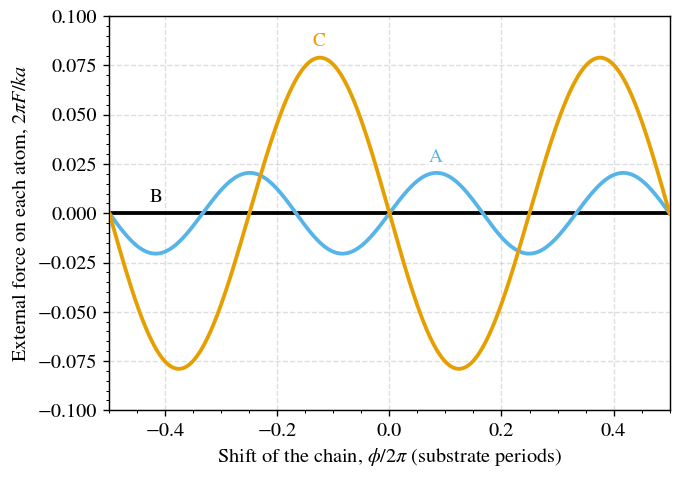

**Pinning and free sliding in the Frenkel–Kontorova chain.** A chain of atoms joined by springs and lying on a rigid periodic substrate may resist being pushed, or may slide without any static friction. Which occurs depends on the winding number $w$, the mean atomic spacing divided by the substrate period $a$. The figure shows the calculated force $F$ that must act equally on every atom to hold a classical chain at rest when its mean position is shifted by $\phi/2\pi$ periods. The spring constant is $k$, and the substrate strength is $K=4\pi^2V_0/ka^2$ for a potential $V_0(1-\cos 2\pi x/a)$. All three curves have the same $K$.

**Reading the winding number.** If $w=p/q$ in lowest terms, the atoms occupy only $q$ different positions within the substrate period. Shifting the chain by $a/q$ reproduces the same set of positions, so the force curve repeats $q$ times across the figure. Counting the repeats identifies the denominators of A and C. Line B belongs to an irrational $w$.

**Why a commensurate chain is pinned.** Commensurability alone is not enough. In a perfectly rigid chain with $q\ge2$, the substrate forces on the $q$ positions cancel at every shift. Pinning requires the atoms to relax.

For $q=2$, an atom at phase $\phi$ moves by $-(K/4)\sin\phi$ in phase, to first order. The force that the substrate exerts on it, in the units of the figure, becomes

$$-K\sin\phi+\frac{K^2}{8}\sin2\phi .$$

Its neighbour sits half a period further on. There the first term changes sign, while the second does not. The substrate therefore pushes the chain with an average force $+(K^2/8)\sin2\phi$ per atom, and the external force that balances it is $-(K^2/8)\sin2\phi$. This explains both the shape of C and its downward slope at zero shift.

Eight times the peak height of C gives an estimate of $K^2$, and hence $K\approx0.8$. For $q=3$ the cancellation persists for one more order, and the external force needed is $(K^3/24)\sin3\phi$. With the same $K$, the predicted peak is $0.8^3/24\approx0.021$, which can be checked against A. In general the leading pinning force scales as $K^q$ for weak substrates: a larger denominator requires more successive steps of relaxation before a uniform force survives.

**Which positions are stable.** The external force does work as the chain is moved slowly, so its integral over the shift gives the energy. A zero crossing with rising force is an energy minimum along this path; one with falling force is a maximum. At the centre of the figure, A and C cross zero in opposite directions.

For C, the central position places one atom in a well and the next on a crest. Neither feels a sideways force, so no relaxation energy is gained. A quarter period away, the atoms sit on opposite slopes of a crest and both can relax towards wells. The unrelaxed substrate energy is the same in the two arrangements; relaxation makes the second one stable. For A, the minima include the position with one atom in a well.

The area of a lobe measures the energy barrier between neighbouring minima. Since the lobes of A are narrower as well as lower, its barrier is smaller than that of C by a larger factor than its peak force is: the ratio of peak heights is multiplied by about $3/2$.

**Why the force vanishes on B.** In an infinite chain with irrational $w$, the undisplaced atoms sample every phase of the substrate evenly. If each atom's displacement is a continuous function of its phase, a shift merely changes which atom has which phase. The complete distribution of positions, and with it the energy per atom, stays the same. Every shift is then an equilibrium without external force, and none is preferred: the equilibrium is neutral along the sliding direction.

This freedom depends on the continuity of the displacement function, not on irrationality alone. For the golden-mean winding number, $w=(\sqrt5-1)/2$, continuity is lost at $K\approx0.97$. Above that threshold, known as the Aubry transition, some phases are no longer occupied, and even the incommensurate chain is pinned.